\section*{Roughness from progressive pinning by oxide islands}

\subsection*{Problem}
A clean, flat Si(100) surface is exposed to oxygen at 700~$^\circ$C from time $t=0$. Model it as a large number of independent elements of equal area. An exposed element loses silicon as volatile SiO and recedes continuously at speed $v$. In each interval $dt$ it has probability $K\,dt$ of being pinned by an oxide island, which freezes its depth. There is no lateral etching or unpinning, and the oxide adds no height.

At this temperature take the assumed constants $v=0.005$~nm/s and $K=0.0025$~s$^{-1}$; the numerical results belong to this model. Find the pinned fraction, the mean depth and the rms roughness $w$ (the standard deviation of the depth) after one pinning time, $t=1/K$. Find also the limit of $w$ for long exposure.

\subsection*{Solution}
\textbf{Step 1.} \emph{Predict: what fraction $S$ is still exposed at time $t$?}

Pinning acts on the exposed elements, so $dS/dt=-KS$ with $S(0)=1$, giving
\begin{equation}
S(t)=e^{-Kt}.
\end{equation}

\textbf{Step 2.} \emph{Predict: which depths occur, and with what weights?}

A fraction $Ke^{-K\tau}d\tau$ is pinned between $\tau$ and $\tau+d\tau$ and stays at depth $h=v\tau$. The fraction $e^{-Kt}$ still exposed lies at the greatest depth, $vt$. Both groups enter the moments. For $n\ge1$,
\begin{equation}
\begin{aligned}
\langle h^n\rangle&=\int_0^t (v\tau)^nKe^{-K\tau}\,d\tau+(vt)^ne^{-Kt}\\
&=nv^n\int_0^t\tau^{n-1}e^{-K\tau}\,d\tau ,
\end{aligned}
\end{equation}
because the boundary term from integration by parts cancels the exposed group's term. With the dimensionless exposure $x=Kt$,
\begin{align}
\langle h\rangle&=\frac{v}{K}\left(1-e^{-x}\right),\\
\langle h^2\rangle&=\frac{2v^2}{K^2}\left[1-(1+x)e^{-x}\right].
\end{align}

\textbf{Step 3.} \emph{Predict: which terms cancel in $w^2=\langle h^2\rangle-\langle h\rangle^2$?}

In units of $(v/K)^2$ the difference is
\begin{equation}
g(x)=2-2e^{-x}-2xe^{-x}-\left(1-2e^{-x}+e^{-2x}\right).
\end{equation}
The terms $2e^{-x}$ cancel, leaving
\begin{equation}
\boxed{w=\frac{v}{K}\left[1-2Kt\,e^{-Kt}-e^{-2Kt}\right]^{1/2}.}
\end{equation}
The bracket is dimensionless and $v/K$ is a length, as $w$ must be.

\textbf{Step 4.} \emph{Predict: does the roughness grow without bound, peak, or level off?}

Differentiation gives
\begin{equation}
g'(x)=2e^{-x}\left(x-1+e^{-x}\right),
\end{equation}
which is positive for $x>0$ because $e^{-x}>1-x$. Also $g\to1$ as $x\to\infty$. The roughness therefore rises monotonically and saturates at
\begin{equation}
w_\infty=\frac{v}{K}=\frac{0.005\ \mathrm{nm\,s^{-1}}}{0.0025\ \mathrm{s^{-1}}}=2\ \mathrm{nm}.
\end{equation}
The mean depth tends to the same length.

\textbf{Step 5.} \emph{Predict: after one pinning time, which is nearer its limit, the mean depth or the roughness?}

Now $t=1/K=400$~s and $x=1$. The pinned fraction is $1-e^{-1}=0.632$, and
\begin{align}
\langle h\rangle&=(2\ \mathrm{nm})\times 0.632=1.26\ \mathrm{nm},\\
w&=(2\ \mathrm{nm})\sqrt{1-2e^{-1}-e^{-2}}=0.718\ \mathrm{nm}.
\end{align}
The mean depth is nearer: it has reached 63.2\,\% of its limit, the roughness 35.9\,\%. The 36.8\,\% of the surface still exposed shares a single depth, $vt=2$~nm. These elements go on to be pinned at different, greater depths, which raises $w$ from 0.718~nm towards 2~nm.

Does the roughness ever catch up with the mean depth? The plot shows $\langle h\rangle$ and $w$ against exposure time for $v=0.005$~nm/s and $K=0.0025$~s$^{-1}$, with one pinning time, 400~s, marked. The roughness starts more slowly and stays below the mean depth, but the gap closes over several pinning times as both level off at $v/K=2$~nm.

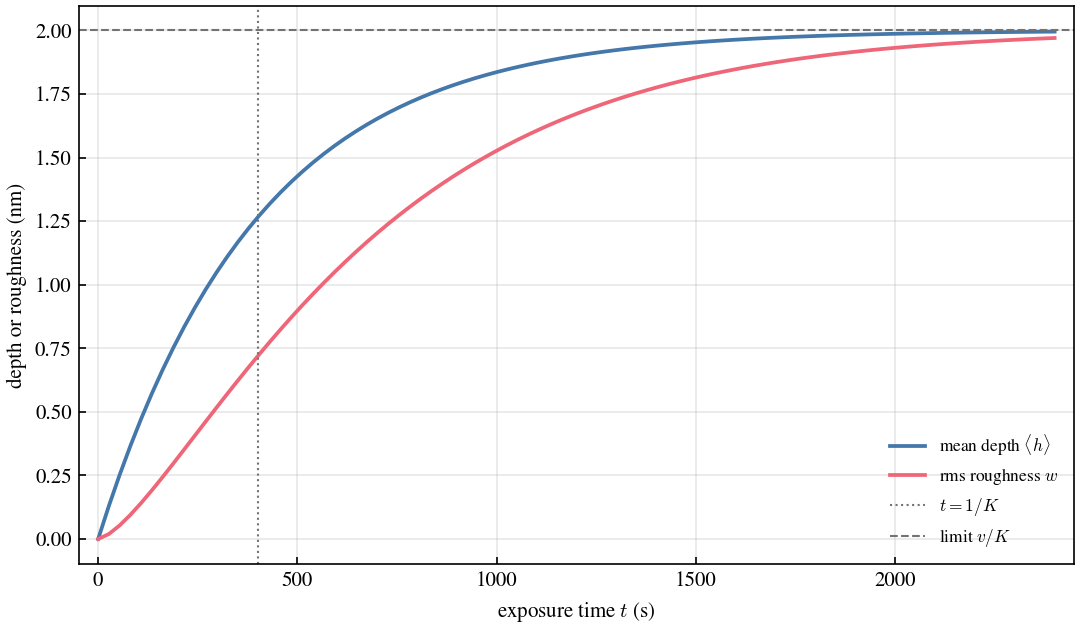

